Rydberg constant and proton radius from the 1S–2S and 2S–8D intervals of hydrogen

Problem

The intervals ν₁ (1S–2S) and ν₂ (2S–8D, j = 5/2) of atomic hydrogen are given. Derive from them the Rydberg constant R and the root-mean-square charge radius r_p of the proton, with their uncertainties. Find how R and ν₂ change when r_p is changed at fixed ν₁.

Premises and conventions

SI units are used. The fine-structure constant is α = e²/(4πε₀ħc), so that e²/(4πε₀) = αħc. The Rydberg constant is that for infinite nuclear mass, R = α²m_e c/(2h), and cR is the corresponding frequency. The constants h, c and α and the mass ratio m_e/m_p are taken as known; R and r_p are the unknowns. Energies are counted from the ionisation limit, and an interval is ν = (E_upper − E_lower)/h.

P1. The atom is isolated, at rest and free of external fields. In zeroth order it obeys the Schrödinger equation with the Coulomb potential of a point proton and the reduced mass m_r = ηm_e, where η = 1/(1 + m_e/m_p).

P2. The proton carries a static, spherical charge density eρ(s), where s is the distance from its centre and ∫ρ d³s = 1. Its moments are ⟨sᵏ⟩ = ∫sᵏρ d³s, and r_p² = ⟨s²⟩. The density vanishes beyond a distance of order r_p, which is much smaller than the atom. Its effect is taken in first-order perturbation theory with Schrödinger wave functions, and to lowest order in the ratio of r_p to the atomic radius. Other effects of proton structure are left out.

P3. The relativistic, recoil and radiative corrections for a point proton add hηcR·κ to the energy of a level with quantum numbers n, l, j. The pure number κ depends on the level, is small compared with 1/n², and is taken as known and independent of R and r_p.

P4. The hyperfine interaction is taken in first order, and ν₁ and ν₂ join hyperfine centroids, that is, means over the total angular momentum F with weights 2F + 1.

Premise P4 removes the hyperfine energy from the problem. Within a level j that energy is proportional to [F(F + 1) − j(j + 1) − 3/4]/2 for proton spin 1/2. This factor is j/2 for F = j + 1/2, with weight 2j + 2, and −(j + 1)/2 for F = j − 1/2, with weight 2j. The weighted sum is j(j + 1) − j(j + 1) = 0.

Step 1. Energy scale and length scale

By P1 the unperturbed levels are the Bohr levels

E_n = −α²m_r c²/(2n²) = −hX/n², with X = ηcR.  (1)

The frequency X is the Rydberg frequency for the reduced mass. Since η is known, finding X is the same as finding R. The Bohr radius for the reduced mass is a = ħ/(αm_r c). Hence αħc/a = α²m_r c², which gives

αħc/a = 2hX and a = αc/(4πX).  (2)

The atomic length scale is thus fixed by X and α and is no further unknown.

Step 2. The perturbation caused by the extended charge

By Gauss's law a thin spherical shell of radius s and charge q produces the potential q/(4πε₀r) at r > s and the constant potential q/(4πε₀s) at r < s. Adding the shells that make up the proton gives the potential energy of the electron,

V(r) = −αħc [ (1/r) ∫_(s<r) ρ d³s + ∫_(s>r) (ρ/s) d³s ].

Because ρ is normalised, the point-proton energy −αħc/r can be written as −(αħc/r)∫ρ d³s. On subtraction the shells with s < r cancel, and the perturbation is

U(r) = V(r) + αħc/r = αħc ∫_(s>r) ρ(s) (1/r − 1/s) d³s.  (3)

It vanishes outside the proton. Its radial moments, for k = 0, 1, 2, …, follow by exchanging the order of integration. For a given shell s the variable r runs from 0 to s, and

∫₀ˢ rᵏ (1/r − 1/s) r² dr = sᵏ⁺² [1/(k + 2) − 1/(k + 3)] = sᵏ⁺²/[(k + 2)(k + 3)].

Averaging over the shells gives

∫₀^∞ rᵏ U(r) r² dr = αħc ⟨sᵏ⁺²⟩/[(k + 2)(k + 3)].  (4)

For k = 0 the right side is αħc r_p²/6.

Step 3. The shift of the levels

U is spherically symmetric and independent of spin, so within a shell n it is diagonal in l, j and the magnetic quantum number. The first-order shift is therefore the expectation value

ΔE = ∫₀^∞ f(r)² U(r) r² dr,

where f is the radial function of the state, normalised to ∫f²r² dr = 1. With t = 2r/(na), the Coulomb radial functions are

f(r) = N tˡ exp(−t/2) ℒ(t), N² = [2/(na)]³ (n − l − 1)!/[2n (n + l)!].  (5)

Here ℒ is the generalised Laguerre polynomial of degree n − l − 1 and upper index 2l + 1. Its value at t = 0 is the binomial coefficient (n + l)!/[(n − l − 1)!(2l + 1)!].

By (5) the square of f is a power series that begins with the power 2l,

f² = a⁻³ Σ_(k≥2l) b_k (r/a)ᵏ,

with pure numbers b_k that depend on n and l. Inserting this series and using (4) term by term gives

ΔE = (αħc/a) Σ_(k≥2l) b_k ⟨sᵏ⁺²⟩/[(k + 2)(k + 3) aᵏ⁺²].  (6)

By P2 the term k is of order (r_p/a)ᵏ⁺² in units of αħc/a. The lowest order, (r_p/a)², comes from k = 0 and requires l = 0. For a D state the series begins at k = 4, that is, at order (r_p/a)⁶. The size shift of 8D is therefore zero at the order kept.

For l = 0, equation (5) gives N² = 4/(n⁵a³) and ℒ(0) = n, so that f(0)² = 4/(n³a³) and b₀ = 4/n³. The term k = 0 of (6) is then

ΔE(nS) = (2/3) αħc r_p²/(n³a³).

The shift is positive, so the extended proton binds an S electron less strongly than a point proton does. At this order it depends on ρ through r_p² and through no other moment. With (2) it takes the form

ΔE(nS)/h = L/n³, L = C r_p², C = 4X/(3a²) = 64π²X³/(3α²c²).  (7)

The frequency L is the proton-size part of the 1S Lamb shift. The radiative part of the Lamb shift is contained in κ.

Step 4. The two intervals

Adding (1), the corrections of P3 and (7) gives the levels

E/h = X(−1/n² + κ) + L/n³ for l = 0,
E/h = X(−1/n² + κ) for l > 0.  (8)

Write κ₁, κ₂ and κ₈ for the values of κ in 1S, 2S and 8D (j = 5/2). The three levels are

E(1S)/h = X(−1 + κ₁) + L,
E(2S)/h = X(−1/4 + κ₂) + L/8,
E(8D)/h = X(−1/64 + κ₈).

Their differences are

ν₁ = AX − (7/8)L, with A = 3/4 + κ₂ − κ₁,  (9)
ν₂ = BX − (1/8)L, with B = 15/64 + κ₈ − κ₂.  (10)

The coefficients A and B are known by P3. Although C depends on X, equations (9) and (10) are linear in the pair X, L. They can therefore be solved for this pair first, and r_p is extracted afterwards.

One interval does not fix both unknowns: it confines them to a straight line in the plane of L and X. The slope dX/dL of that line is (7/8)/A for ν₁ and (1/8)/B for ν₂. For κ → 0 these slopes are 7/6 and 8/15. They differ because the binding energy scales as 1/n² for every l, whereas the size shift scales as 1/n³ and is confined to S states. The two lines therefore cross in one point.

Step 5. Solution for R and r_p

To eliminate L, subtract (9) from seven times (10):

7ν₂ − ν₁ = (7B − A)X.

To eliminate X, subtract B times (9) from A times (10):

Aν₂ − Bν₁ = (7B − A)L/8.

Both results contain the factor

D = 7B − A = 57/64 + κ₁ − 8κ₂ + 7κ₈,

which is positive because the κ are small (P3). The solution is thus unique:

X = (7ν₂ − ν₁)/D, L = 8(Aν₂ − Bν₁)/D.  (11)

Finally, (1) gives R and (7) gives r_p:

R = (7ν₂ − ν₁)/(ηcD), r_p = √(L/C) = [αc/(8π)] √(3L/X³).  (12)

This is the required result, valid under P1 to P4. A positive r_p² requires ν₂/ν₁ > B/A. The ratio B/A is the value that ν₂/ν₁ would have for a point proton, whatever the value of R. The radius is thus measured by the excess of the frequency ratio over its point-proton value.

Step 6. The solution in terms of small offsets

Choose a reference value R₀ close to R, and put X₀ = ηcR₀ and x = X − X₀. Subtract from each interval its point-proton value at R₀:

d₁ = ν₁ − AX₀, d₂ = ν₂ − BX₀.

Equations (9) and (10) become

d₁ = Ax − (7/8)L, d₂ = Bx − (1/8)L.

These have the same coefficients as before, so the elimination of Step 5 gives

x = (7d₂ − d₁)/D, L = 8(Ad₂ − Bd₁)/D, cR − cR₀ = x/η.  (13)

The κ enter here in two ways. In the subtracted terms AX₀ and BX₀ they multiply the large frequency X₀ and have to be kept. In the coefficients of (13) they multiply the small offsets, and dropping them there changes each coefficient by a relative amount of order κ. With A = 3/4, B = 15/64 and D = 57/64 in these coefficients,

x ≈ (64/57)(7d₂ − d₁), L ≈ (128/19)[d₂ − (5/16)d₁].  (14)

Step 7. Changing the radius at fixed 1S–2S interval

Let two pairs (X, L) and (X + δX, L + δL) give the same ν₁. Since (9) is linear, their difference obeys

0 = A δX − (7/8) δL.

With δX = η δ(cR) this gives

δ(cR) = 7 δL/(8Aη).  (15)

On setting A = 3/4 and η = 1, which drops relative corrections of order κ and m_e/m_p, equation (15) becomes

δ(cR) ≈ (7/6) δL.  (16)

To express δL through the radius, note that L = Cr_p² changes both with r_p² and with C. By (7), δC/C = 3δX/X to first order. The change of C therefore contributes 3(L/X)δX to δL. With δX ≈ (7/6)δL and L/X = (4/3)(r_p/a)², this contribution is the fraction (14/3)(r_p/a)² of δL. It is of higher order in r_p/a and is dropped under P2, which leaves

δL = C δ(r_p²).  (17)

The sign follows from the level scheme. A smaller proton lowers 1S eight times as much as it lowers 2S, which widens the interval. A smaller Rydberg constant is needed to restore it.

The second interval does not stay fixed. From (10) and δX = (7/8) δL/A,

δν₂ = (7B/A − 1) δL/8 = (D/A) δL/8 ≈ (19/128) δL.  (18)

Two pairs of R and r_p that give the same 1S–2S interval thus predict different 2S–8D intervals, and (18) is the difference that a reading of ν₂ has to resolve.

Step 8. Uncertainties and their correlation

Let the readings of ν₁ and ν₂ have independent errors with standard deviations σ₁ and σ₂, and let α, η and the κ be free of error. Since (11) is linear in the readings, the variances add with the squares of the coefficients:

σ_X² = (σ₁² + 49σ₂²)/D², σ_L² = 64(B²σ₁² + A²σ₂²)/D².  (19)

The covariance is the sum of the products of the coefficients, each weighted with the variance of its reading:

cov(X, L) = 8(Bσ₁² + 7Aσ₂²)/D².

It is positive. For the correlation coefficient γ = cov(X, L)/(σ_X σ_L), use the identity

(σ₁² + 49σ₂²)(B²σ₁² + A²σ₂²) − (Bσ₁² + 7Aσ₂²)² = (7B − A)²σ₁²σ₂².

It gives

1 − γ² = D²σ₁²σ₂²/[(σ₁² + 49σ₂²)(B²σ₁² + A²σ₂²)].  (20)

For σ₁/σ₂ → 0 the correlation tends to 1, and (19) reduces to σ_X ≈ (448/57)σ₂ and σ_L ≈ (128/19)σ₂. In this limit the second interval sets both uncertainties. The errors of X and L then lie along the line of Step 7, because the combination X − (7/8)L/A = ν₁/A has the standard deviation σ₁/A, whatever the value of σ₂.

For σ_L ≪ L, equation (12) may be linearised:

δr_p/r_p = δL/(2L) − 3δX/(2X).

By (19) the ratio σ_X/σ_L lies between the two slopes (1/8)/B and (7/8)/A, so it is of order one. The second term is then smaller than the first by a factor of order L/X, that is, of order (r_p/a)², and is dropped as in Step 7. The standard deviations of the two results are

σ(cR) = σ_X/η, σ(r_p) = σ_L/(2Cr_p).  (21)

Step 9. Numerical illustration

The model. Assume that κ consists of the order-α² term of the Dirac energy of a point Coulomb field, taken with the reduced mass:

κ = −(α²/n³)[1/(j + 1/2) − 3/(4n)].

Then κ₁ = −α²/4, κ₂ = −5α²/64 and, with n = 8, κ₈ = −(23/96)α²/n³. The coefficients are

A = 0.7500092, B = 0.2343791, D = 0.8906448.

Take as reference R₀ the value that follows from the tabulated fundamental constants, so that cR₀ = 3.289842 × 10¹⁵ Hz. With η = 0.9994557, equations (1), (2) and (7) give

X₀ = 3.288051 × 10¹⁵ Hz,
a = 52947 fm,
C = 1.564 MHz/fm².

The readings. Take the made-up offsets

d₁ = −968 kHz with σ₁ = 0.01 kHz,
d₂ = −124 kHz with σ₂ = 3 kHz.

The results below belong to this model and these readings.

The inversion. Equation (13) gives

x = 112.3 kHz, L = 1202.5 kHz.

The fine-structure part of the subtracted term AX₀ is (A − 3/4)X₀ = 3.01 × 10⁴ MHz, more than 10⁴ times L, which shows why the κ have to be kept in that term. From (12), (13), (19) and (21),

cR − cR₀ = (112 ± 24) kHz,
r_p = (0.877 ± 0.007) fm.

The relative uncertainty of R is 7.2 × 10⁻¹² and that of r_p is 0.0084. The expansion parameter of P2 is r_p/a = 1.7 × 10⁻⁵. Equation (20) gives 1 − γ² = 3.2 × 10⁻⁷, so the errors of R and r_p are almost fully correlated.

The radius r_p is varied in the figure, which shows the value of cR − cR₀ that each interval alone requires by (9) or (10), with L = Cr_p² and the readings fixed at d₁ = −968 kHz and d₂ = −124 kHz. The steeper 1S–2S curve crosses the 2S–8D curve at the solution, r_p = 0.877 fm and cR − cR₀ = 112 kHz. Changing d₂ by ±σ₂ slides the crossing along the 1S–2S curve by ±0.007 fm and ±24 kHz, so the two results rise and fall together.

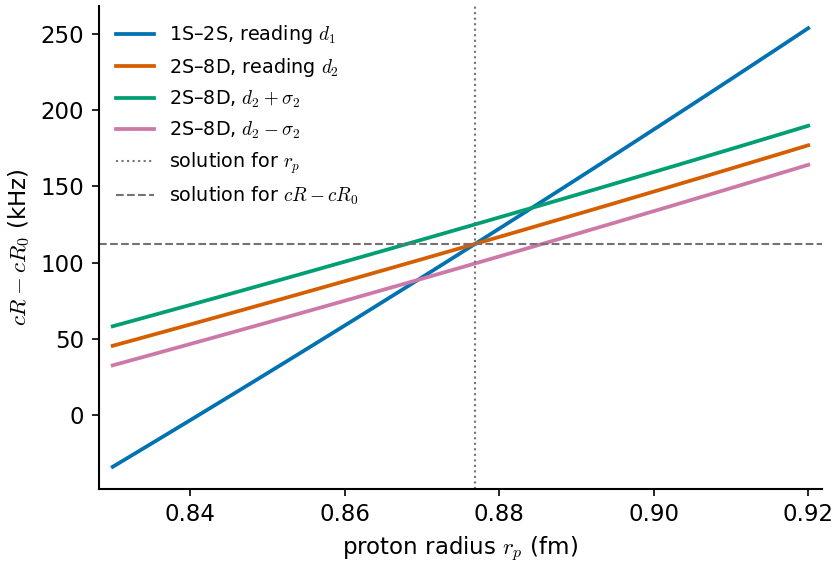

The change of radius. Now hold ν₁ fixed and let the radius go from an assumed value of 0.877 fm to an assumed value of 0.841 fm. Then δ(r_p²) = −0.06185 fm², and (17) gives

δL = -96.7 kHz.

The short form (16) gives δ(cR) ≈ -112.8 kHz. Equation (15), which keeps the reduced mass and the fine structure, gives

δ(cR) = -112.9 kHz, or δR/R = −3.4 × 10⁻¹¹.

By (18) the 2S–8D interval changes by

δν₂ = -14.4 kHz,

which in magnitude is 4.8 times σ₂. The two radii give the same 1S–2S interval with Rydberg frequencies 113 kHz apart, and the 2S–8D interval distinguishes them through a difference of 14.4 kHz.